# Equal modal masses and the quadrature rate of a silicon gyroscope

## Statement

A silicon mass $m$ hangs on beams that run along $y$. It is driven along $x$, in the plane of the chip, and sensed along $z$, normal to the chip. The input rate $\Omega$ is a constant rotation about $y$. The beams give a symmetric stiffness matrix $K$ with principal stiffnesses $k_1>k_2$. The axis of $k_1$ makes the angle $\theta$ with the drive axis, measured from $x$ towards $z$, with $0<\theta<\pi/2$.

Let $\omega_1>\omega_2$ be the angular frequencies of the two undamped modes at $\Omega=0$, and let

$$\Delta=\omega_1-\omega_2,\qquad \bar\omega=\tfrac12(\omega_1+\omega_2).$$

A control loop holds the drive motion at $x=X\cos\bar\omega t$. The demodulator has the phase error $\varphi$, and its scale factor is set for $\varphi=0$.

**Equal modal masses.** If the modal mass is $m$ along both $x$ and $z$, the stiffness coupling acts like the rate $\Omega_q$ in quadrature and leaves the bias $B$ at zero input rate:

$$\Omega_q=\frac{\Delta}{2}\sin2\theta,\qquad B=\Omega_q\sin\varphi .$$

**Unequal modal masses.** Let the mass be $m(1+\mu)$ along $x$ and $m$ along $z$. For the same $\Delta$, $\bar\omega$ and $\theta$,

$$\Omega_q=\frac{\Delta}{2}\sin2\theta\left\{1+\frac{\mu}{2}\left[1+\left(\frac{\bar\omega}{\Delta}+\frac{\Delta}{4\bar\omega}\right)\cos2\theta\right]\right\}+O(\mu^2),$$

and $B=\Omega_q\sin\varphi$ still holds. In the relative correction $\mu$ is multiplied by $(\bar\omega/\Delta)\cos2\theta$. The corresponding added rate, $(\mu\bar\omega/8)\sin4\theta$, does not depend on the split.

**Repair.** Let $\psi$ be the angle of the upper mode in the mass-weighted coordinates $(\sqrt{1+\mu}\,x,\;z)$. Then, with no expansion in $\mu$,

$$\Omega_q=\sqrt{1+\mu}\;\frac{\Delta}{2}\sin2\psi .$$

The premises are linear springs, pure translation of the mass, damping without cross terms between $x$ and $z$, and a prescribed drive motion.

## Where the assumption enters

The coupling force depends on the stiffness difference $k_1-k_2$. The formula for equal masses contains a frequency difference instead. The step from one to the other is

$$k_1-k_2=m(\omega_1^2-\omega_2^2)=2m\bar\omega\Delta ,$$

and it needs a mass matrix proportional to the unit matrix. Under that condition the modes lie along the principal stiffness axes, and $\omega_i^2=k_i/m$.

A concrete way to break the condition is a drive shuttle of mass $\mu m$. It is guided along $x$ and carries the drive comb. The silicon mass shares the shuttle's motion along $x$ and slides freely against it along $z$. The shuttle then adds inertia to the drive motion and none to the sense motion. Part of the frequency split now comes from mass, and this part exerts no coupling force.

## Proof of the equivalent rate and of the leakage

In the rotating frame the inertial velocity of the silicon mass has the components $\dot x+\Omega z$ and $\dot z-\Omega x$. Its kinetic energy is

$$T=\frac m2\left[(\dot x+\Omega z)^2+(\dot z-\Omega x)^2\right].$$

The shuttle's kinetic energy contains neither $z$ nor $\dot z$, so it drops out of the sense equation. Lagrange's equation for $z$, with a damping coefficient $b$, is

$$m\ddot z+b\dot z+(k_{zz}-m\Omega^2)z=2m\Omega\dot x-k_{xz}x .$$

Insert $x=X\cos\bar\omega t$. The right-hand side becomes

$$-2m\bar\omega X\left(\Omega\sin\bar\omega t+\Omega_q\cos\bar\omega t\right),\qquad \Omega_q=\frac{k_{xz}}{2m\bar\omega}.$$

This defines the equivalent rate. It holds for any $\mu$, because the Coriolis force on the sense coordinate contains the silicon mass $m$ and not the shuttle.

Drop the term $m\Omega^2$, which is of second order in the rate and vanishes at zero rate. The sense response then gives both parts of the force the same gain and the same phase delay. Let $\alpha$ be the phase $\bar\omega t$ less that delay. After division by the gain, the demodulator multiplies by $\sin(\alpha+\varphi)$ and averages over a period:

$$\frac1\pi\int_0^{2\pi}(\Omega\sin\alpha+\Omega_q\cos\alpha)\sin(\alpha+\varphi)\,d\alpha=\Omega\cos\varphi+\Omega_q\sin\varphi .$$

At $\Omega=0$ the reading is $B=\Omega_q\sin\varphi$. Any relative change of $\Omega_q$ is therefore an equal relative change of the bias.

## Proof for equal masses

Rotating the diagonal matrix of $k_1$ and $k_2$ by $\theta$ gives

$$K=\frac{k_1+k_2}{2}\begin{pmatrix}1&0\\0&1\end{pmatrix}+\frac{k_1-k_2}{2}\begin{pmatrix}\cos2\theta&\sin2\theta\\ \sin2\theta&-\cos2\theta\end{pmatrix}.$$

Hence $k_{xz}=\tfrac12(k_1-k_2)\sin2\theta$. For equal masses $k_1-k_2=2m\bar\omega\Delta$, and

$$\Omega_q=\frac{k_{xz}}{2m\bar\omega}=\frac{\Delta}{2}\sin2\theta .$$

No expansion in $\Delta/\bar\omega$ was needed, because the drive frequency was set to the mean of the two modal frequencies.

## Proof of the first correction

Define

$$\kappa=\frac{k_1+k_2}{2m},\qquad \delta=\frac{k_1-k_2}{2m},\qquad D=\omega_1^2-\omega_2^2=2\bar\omega\Delta .$$

The squared modal frequencies are the eigenvalues of

$$A=\begin{pmatrix}\dfrac{\kappa+\delta\cos2\theta}{1+\mu}&\dfrac{\delta\sin2\theta}{\sqrt{1+\mu}}\\\dfrac{\delta\sin2\theta}{\sqrt{1+\mu}}&\kappa-\delta\cos2\theta\end{pmatrix}.$$

This is the stiffness matrix in mass-weighted coordinates, divided by $m$. The difference of its eigenvalues satisfies $D^2=(A_{xx}-A_{zz})^2+4A_{xz}^2$, which is

$$(1+\mu)^2D^2=\left[(2+\mu)\delta\cos2\theta-\mu\kappa\right]^2+4(1+\mu)\delta^2\sin^22\theta .$$

At $\mu=0$ this gives $D=2\delta$. Differentiating $D$ with respect to $\mu$ at fixed stiffness gives $-\delta-\kappa\cos2\theta$ at $\mu=0$. Therefore

$$D=2\delta-\mu(\delta+\kappa\cos2\theta)+O(\mu^2).$$

For $\theta<\pi/4$ and sufficiently small $\mu>0$ the shuttle lowers $D$: it loads the motion that lies closer to the stiffer axis.

The quadrature rate needs $\delta$, while the measured quantity is $D$. Solve for $2\delta$. In the term that already carries $\mu$, the relations for equal masses suffice:

$$\delta=\bar\omega\Delta+O(\mu),\qquad \kappa=\tfrac12(\omega_1^2+\omega_2^2)+O(\mu)=\bar\omega^2+\tfrac14\Delta^2+O(\mu).$$

This yields

$$2\delta=2\bar\omega\Delta+\mu\left[\bar\omega\Delta+\left(\bar\omega^2+\tfrac14\Delta^2\right)\cos2\theta\right]+O(\mu^2).$$

Since $k_{xz}=m\delta\sin2\theta$, the equivalent rate is $\Omega_q=\delta\sin2\theta/(2\bar\omega)$. Inserting $2\delta$ gives the stated formula.

Written as an added rate, the correction has three parts:

$$\delta\Omega_q=\frac{\mu\bar\omega}{8}\sin4\theta+\frac{\mu\Delta}{4}\sin2\theta+\frac{\mu\Delta}{8}\,\frac{\Delta}{4\bar\omega}\sin4\theta .$$

The first part does not contain the split. At fixed $\mu$ and $\bar\omega$ its magnitude is largest at $\theta=\pi/8$ and $\theta=3\pi/8$. It vanishes at $\theta=\pi/4$, where the relative correction reduces to $\mu/2$.

## Closely spaced modes

Since $\mu$ is multiplied by $\bar\omega/\Delta$, a small $\mu$ alone does not make the relative correction small. The parameter to watch is

$$\eta=\frac{\mu\bar\omega}{2\Delta}.$$

Let $\mu$ and $\Delta/\bar\omega$ tend to zero with $\eta$ fixed and $|\eta|<1$. Then $\kappa/\bar\omega^2$ tends to 1 and $\mu\kappa/D$ tends to $\eta$. Let $r=2\delta/D$, which is the ratio of the true $\Omega_q$ to $(\Delta/2)\sin2\theta$. Dividing the equation for $D^2$ by $D^2$ and taking the limit leaves

$$r^2-2r\eta\cos2\theta+\eta^2=1 .$$

The product of the two roots is $\eta^2-1<0$, so one root is positive. As $\delta$ and $D$ are positive, it is the required one:

$$r=\eta\cos2\theta+\sqrt{1-\eta^2\sin^22\theta}.$$

Its expansion begins $1+\eta\cos2\theta-\tfrac12\eta^2\sin^22\theta$. The linear term is the leading part of the first correction. The quadratic term shows that, in this limit, the first correction is accurate when $\eta^2\sin^22\theta$ is small compared with 1.

Expanding the positive root to first order in $\eta$ replaces $r$ by the straight line $1+\eta\cos2\theta$; the plot compares the two in the limit of closely spaced modes, with $\theta$ held at $\pi/8$ and at $3\pi/8$. The ratio rises with $\eta$ at the smaller angle and falls at the larger one. At both angles the straight line lies above the full root, and the gap widens as $\eta$ grows.

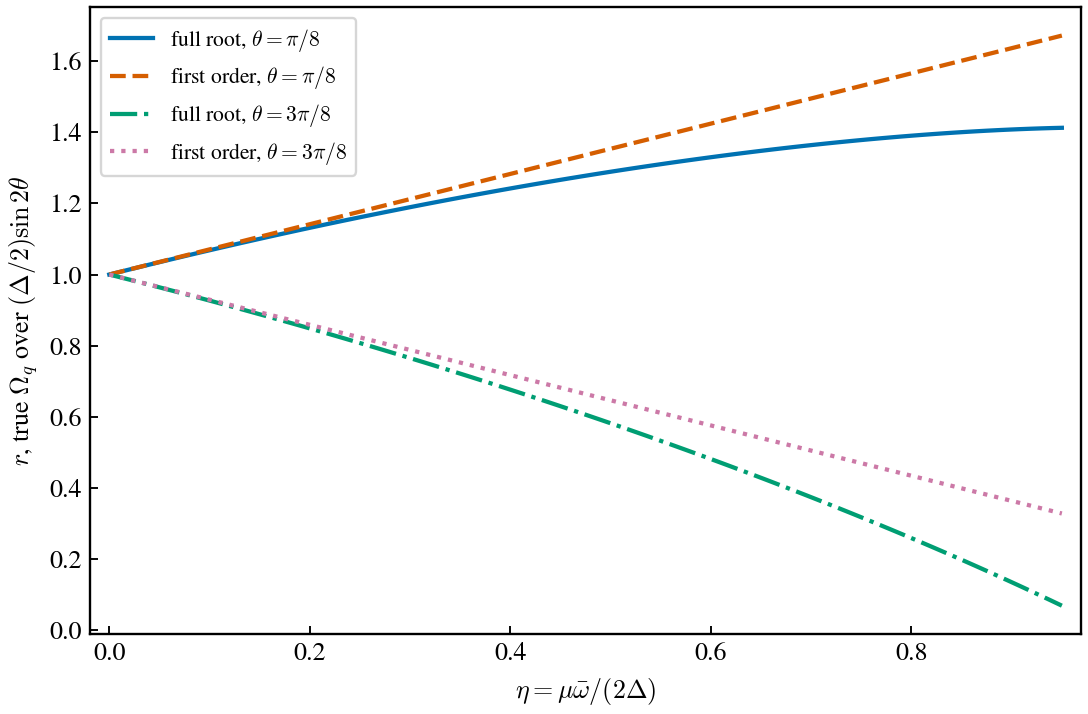

## Proof of the repair

The normalised eigenvector of $A$ for the upper mode is $(\cos\psi,\sin\psi)$. The spectral decomposition of $A$ gives its off-diagonal element as

$$A_{xz}=\frac D2\sin2\psi .$$

The same element equals $k_{xz}/(m\sqrt{1+\mu})$. Hence

$$\Omega_q=\frac{k_{xz}}{2m\bar\omega}=\sqrt{1+\mu}\,\frac{D}{4\bar\omega}\sin2\psi=\sqrt{1+\mu}\,\frac\Delta2\sin2\psi .$$

The large factor $\bar\omega/\Delta$ has disappeared. It arose from pairing a split of the modes with an angle of the springs. When split and angle both belong to the modes, the remaining relative correction is $\mu/2$ to first order.

## Size for beams with slanted sidewalls

### Stiffness of the beams

Take four equal beams whose two sidewalls lean in the same direction, so that each cross-section is a parallelogram. Its horizontal width is $w$ and its height is $h$. The midline shifts sideways by $\sigma$ per unit height. With $x$ and $z$ measured from the centroid, the second moments of area are

$$J_{xx}=\frac{w^3h+wh^3\sigma^2}{12},\qquad J_{zz}=\frac{wh^3}{12},\qquad J_{xz}=\frac{wh^3\sigma}{12}.$$

Each beam of length $L$ is clamped at the anchor and guided without rotation at the mass. In Euler–Bernoulli bending without distributed load, both displacement components follow $3\xi^2-2\xi^3$ with $\xi=y/L$, where $y$ is measured from the anchor. The integral of the squared second derivative of this shape is $\int_0^1(6-12\xi)^2\,d\xi=12$. For four beams,

$$k_{ij}=4\cdot\frac{12E}{L^3}J_{ij}.$$

The slanted walls therefore couple the two motions with $k_{xz}=\sigma k_{zz}$. For $w>h$ the tilt follows from

$$\tan2\theta=\frac{2k_{xz}}{k_{xx}-k_{zz}}=\frac{2\sigma}{(w/h)^2-1+\sigma^2}.$$

The beams are assumed to lie along a cubic axis of silicon. With vanishing lateral stress, the elastic constants give

$$E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .$$

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018, temperature not stated) yield $E=$ 130 GPa.

### Numbers

The model device has these assumed parameters: $L=$ 500 µm, $w=$ 20.5 µm, $h=$ 20 µm, $\sigma=$ 0.002, $m=$ 6 × 10⁻⁸ kg, $\mu=$ 0.005 and $\varphi=$ 0.001 rad. The mass of the beams is left out of the model. The frequencies below come from the eigenvalues of $A$ without expansion in $\mu$.

| Quantity | Value |
|---|---|
| Tilt of the stiffness axes, $\theta$ | 2.26° |
| Mean frequency, $\bar\omega/2\pi$ | 1.72 × 10⁴ Hz |
| Modal split, $\Delta/2\pi$ | 382 Hz |
| Parameter $\eta$ | 0.112 |
| $(\Delta/2)\sin2\theta$ | 5420 °/s |
| First correction to this rate | 620 °/s |
| $\Omega_q=k_{xz}/(2m\bar\omega)$ | 6040 °/s |
| Bias from $(\Delta/2)\sin2\theta\,\sin\varphi$ | 5.42 °/s |
| Bias from $\Omega_q\sin\varphi$ | 6.04 °/s |

With a shuttle that adds 0.500 percent to the drive mass, the true quadrature rate is 11.4 percent above the equal-mass estimate. The first correction predicts 11.4 percent. With it, the estimated rate differs from $k_{xz}/(2m\bar\omega)$ by 0.0035 percent.

The part $(\mu\bar\omega/8)\sin4\theta$ supplies 97.8 percent of the first correction. The missing bias is 0.620 °/s. For the same $\bar\omega$, $\Delta$ and $\theta$, the first correction stays below 1 percent if $0<\mu<$ 4.37 × 10⁻⁴.

The mode angle in mass-weighted coordinates is $\psi=$ 2.51°, which exceeds $\theta$. Using $(\Delta/2)\sin2\psi$ leaves a relative correction of 0.250 percent, and the factor $\sqrt{1+\mu}$ removes it. These figures belong to the model device with its assumed dimensions and masses.